# The continuous-sheet assumption in the dispersion attraction of a precursor to a layered crystal

## Premises and the continuum result

- The precursor is a point at lateral position $\boldsymbol\rho$ and height $z>0$ above the plane of the top-layer nuclei.
- It attracts each atom at distance $r$ with energy $-C_6/r^6$, where $C_6>0$. Pair energies add and vanish at infinite separation.
- The crystal consists of $N$ rigid, flat, infinite sheets at spacing $c$, each with $n$ atoms per unit area.
- **Assumption examined:** the atoms of each sheet are smeared into a uniform density.

One sheet with atoms at lateral positions $\mathbf r_i$ gives

$$U_{\rm at}(\boldsymbol\rho,z)=-C_6\sum_i\left(|\boldsymbol\rho-\mathbf r_i|^2+z^2\right)^{-3}.\tag{1}$$

The assumption enters at the next step, the replacement $\sum_i\to n\int d^2s$, with $\mathbf s$ the lateral separation:

$$\bar U(z)=-nC_6\int_0^\infty\frac{2\pi s\,ds}{(s^2+z^2)^3}=-\frac{\pi nC_6}{2z^4}.\tag{2}$$

Sheet $j$ lies at distance $z+jc$, so

$$U=-\frac{\pi nC_6}{2}\sum_{j=0}^{N-1}(z+jc)^{-4}.\tag{3}$$

One sheet gives $z^{-4}$. For $N\to\infty$, the summand falls with $j$, so the sum lies between its integral $1/(3cz^3)$ and that integral plus $z^{-4}$. Hence $U\to-\pi nC_6/(6cz^3)$ for $z\gg c$.

Equation (2) has lost all dependence on $\boldsymbol\rho$: a continuous sheet exerts no lateral force.

## Restoring the atoms

Take a honeycomb sheet with lattice constant $a$ and primitive vectors

$$\mathbf a_1=a(1,0),\qquad \mathbf a_2=a\left(\tfrac12,\tfrac{\sqrt3}{2}\right).$$

The origin is a hexagon centre. Each cell has area $A=\sqrt3a^2/2$ and two atoms at $\pm\boldsymbol\tau$, with $\boldsymbol\tau=(\mathbf a_1+\mathbf a_2)/3$. Thus $n=2/A$.

Define reciprocal vectors by $\mathbf a_l\cdot\mathbf b_m=2\pi\delta_{lm}$. For integers $h,k$, the vector $\mathbf G=h\mathbf b_1+k\mathbf b_2$ has length

$$G=G_1\sqrt{h^2+k^2-hk},\qquad G_1=\frac{4\pi}{\sqrt3\,a}.$$

Equation (1) is periodic in $\boldsymbol\rho$ and has a Fourier series. Each coefficient is an integral over one cell, and the sum over cells extends that integral to the whole plane:

$$U_{\rm at}=-\frac{C_6}{A}\sum_{\mathbf G}S(\mathbf G)\,f(G,z)\,e^{i\mathbf G\cdot\boldsymbol\rho},\tag{4}$$

$$S(\mathbf G)=2\cos\frac{2\pi(h+k)}{3},\qquad f(G,z)=\int\frac{e^{-i\mathbf G\cdot\mathbf s}\,d^2s}{(s^2+z^2)^3}.$$

Here $S=e^{i\mathbf G\cdot\boldsymbol\tau}+e^{-i\mathbf G\cdot\boldsymbol\tau}$ is the structure factor of the two atoms. To evaluate $f$, write

$$(s^2+z^2)^{-3}=\frac12\int_0^\infty t^2e^{-t(s^2+z^2)}\,dt.$$

The plane integral is then Gaussian and equals $(\pi/t)\,e^{-G^2/4t}$. Substituting $\xi=tz^2$ gives

$$f=\frac{\pi}{2z^4}\,w(Gz),\qquad w(x)=\int_0^\infty\xi\,e^{-\xi-x^2/4\xi}\,d\xi=\frac{x^2}{2}K_2(x),\tag{5}$$

where $K_2$ is the modified Bessel function of the second kind. The integral shows that $w$ is positive, falls monotonically, and starts at $w(0)=1$. Pairing $\mathbf G$ with $-\mathbf G$ in (4),

$$U_{\rm at}=\bar U(z)\left[1+\sum_{\mathbf G\ne0}\frac{S(\mathbf G)}{2}\,w(Gz)\cos(\mathbf G\cdot\boldsymbol\rho)\right].\tag{6}$$

Every cosine in (6) averages to zero over a cell. The continuum result is therefore the lateral average of the atomic sum at fixed height, and the assumption amounts to discarding the terms with $\mathbf G\ne0$.

## The first correction

The large-argument form of $K_2$ gives

$$w(x)\simeq\sqrt{\frac{\pi}{8}}\;x^{3/2}e^{-x}\left(1+\frac{15}{8x}\right),\qquad x\gg1.\tag{7}$$

For $G_1z\gg1$ the shortest vectors thus lead. They are $\pm\mathbf b_1$, $\pm\mathbf b_2$ and $\pm(\mathbf b_1+\mathbf b_2)$, each with length $G_1$ and $S=-1$. With $\boldsymbol\rho=u\mathbf a_1+v\mathbf a_2$,

$$U_{\rm at}\simeq\bar U(z)\left[1-w(G_1z)\,\Phi(u,v)\right],\tag{8}$$

$$\Phi=\cos2\pi u+\cos2\pi v+\cos2\pi(u+v).$$

Since $2\Phi=|1+e^{2\pi iu}+e^{-2\pi iv}|^2-3$, the function $\Phi$ lies between $-3/2$ and $3$. Both bounds are reached. With $w_1=w(G_1z)$:

| Site | $(u,v)$ | $\Phi$ | $U_{\rm at}/\bar U$ |
|---|---|---|---|
| Above an atom | $(1/3,1/3)$ | $-3/2$ | $1+3w_1/2$ |
| Above a bond midpoint | $(1/2,0)$ | $-1$ | $1+w_1$ |
| Above a hexagon centre | $(0,0)$ | $3$ | $1-3w_1$ |

Because $\bar U<0$, the attraction at fixed height is strongest above an atom and weakest above a hexagon centre. The difference is the corrugation

$$\Delta U=\frac92\,w(G_1z)\,|\bar U|=\frac{9\pi nC_6G_1^2}{8z^2}\,K_2(G_1z).\tag{9}$$

The ratio $\Delta U/|\bar U|$ is a function of $z/a$ and is independent of $C_6$. By (7) it decays exponentially, on the length $1/G_1=\sqrt3a/4\pi$. No expansion of $U_{\rm at}$ in powers of $a/z$ can therefore produce it.

The second shell has six vectors of length $\sqrt3G_1$ with $S=2$. It changes the bracket in (6) by at most $6w(\sqrt3G_1z)$. Its cosines equal 1 both above an atom and above a hexagon centre, so it cancels in $\Delta U$.

## Size for trimethylaluminium above graphene

Model single-layer graphene as the honeycomb above, with $N=1$, and one Al(CH₃)₃ molecule as a single centre. The assumed parameters are:

- lattice constant $a$ = 2.5 Å;
- molecule–carbon coefficient $C_6$ = 100 eV Å⁶;
- height $z$ = 3.5 Å.

All values below belong to this model.

The sheet has $n$ = 37.0 nm⁻² and a decay length $1/G_1$ = 0.345 Å. Then $G_1z$ = 10.2 and $w_1$ = 9.38 × 10⁻⁴. The continuum energy is $\bar U$ = −387 meV.

By (8), the attraction is stronger by 0.544 meV above an atom and weaker by 1.09 meV above a hexagon centre. The corrugation is

**$\Delta U$ = 1.63 meV, or 0.422 % of $|\bar U|$.**

The second shell contributes at most 0.00272 meV at any site. As a check, summing (1) directly over the cells with both lattice indices from −12 to 12 gives a difference of 1.63 meV between the two extreme sites.

At $T$ = 300 K, $|\bar U|$ is 15.0 $k_BT$, whereas $\Delta U$ is 0.0632 $k_BT$. The Boltzmann weights of the two extreme sites at this height differ by a factor of 1.07.

Equations (2) and (9) at several assumed heights give:

| $z$ (Å) | $G_1z$ | $-\bar U$ (meV) | $\Delta U$ (meV) | $-\Delta U/\bar U$ |
|---|---|---|---|---|
| 3.0 | 8.71 | 717 | 10.5 | 0.0147 |
| 3.5 | 10.2 | 387 | 1.63 | 0.00422 |
| 4.0 | 11.6 | 227 | 0.268 | 0.00118 |
| 5.0 | 14.5 | 92.9 | 0.00819 | 8.81 × 10⁻⁵ |

Since $w$ is monotonic, the corrugation (9) stays below 1 % of $|\bar U|$ for all heights above 3.16 Å.

The corrugation $\Delta U$ falls much faster with height than the continuum attraction $|\bar U|$, exponentially rather than as $z^{-4}$, as the plot shows for $a$ = 2.5 Å and $C_6$ = 100 eV Å⁶. Over the plotted range $|\bar U|$ stays above $k_BT$ at $T$ = 300 K, whereas $\Delta U$ drops first below $k_BT$ and then below 1 % of $|\bar U|$. The bound $6w(\sqrt3G_1z)\,|\bar U|$ on the second shell lies far below $\Delta U$ throughout and falls faster still.

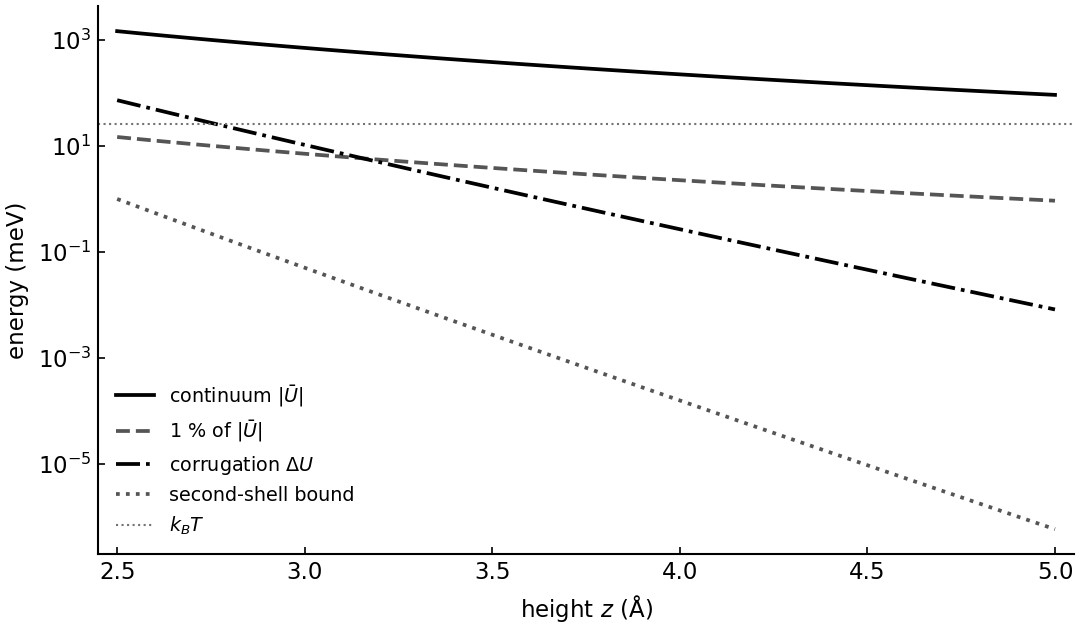

### Sharing the attraction among the ligands

Divide $C_6$ into positive shares on several centres, all at height $z$. The continuum energy (2) is unchanged. The atomic sum becomes a weighted mean of laterally shifted copies of (1), so it stays between the extremes of (1). The single-centre corrugation is thus an upper bound for any such flat molecule, at any orientation.

For a definite case, assume four equal shares: one on aluminium and three on methyl centres at an assumed distance $d$ = 2.0 Å. Point the arms along $\mathbf a_1$, $\mathbf a_2-\mathbf a_1$ and $-\mathbf a_2$. In each cosine of $\Phi$, the four centres have phase shifts $0$, $0$ and $\pm2\pi d/a$. Therefore $\Phi$ is multiplied by

$$M=\frac{2+2\cos(2\pi d/a)}{4}=\cos^2\frac{\pi d}{a}.\tag{10}$$

Here $M$ = 0.655, and the corrugation for translation at this orientation and $z$ = 3.5 Å falls to 1.07 meV.

### Adding a second sheet

Equation (6) holds sheet by sheet, with $z\to z+jc$ and with $\boldsymbol\rho$ measured from a hexagon centre of that sheet. Put a second sheet at an assumed spacing $c$ = 3.4 Å, keeping $z$ = 3.5 Å. It raises the mean attraction by the fraction $[z/(z+c)]^4$ = 0.0662. Its corrugation, relative to that of the top sheet, is

$$\left(\frac{z}{z+c}\right)^4\frac{w\big(G_1(z+c)\big)}{w(G_1z)},$$

which equals 8.73 × 10⁻⁶. In this model the first correction to the layer sum (3) is therefore the term (8) of the top sheet.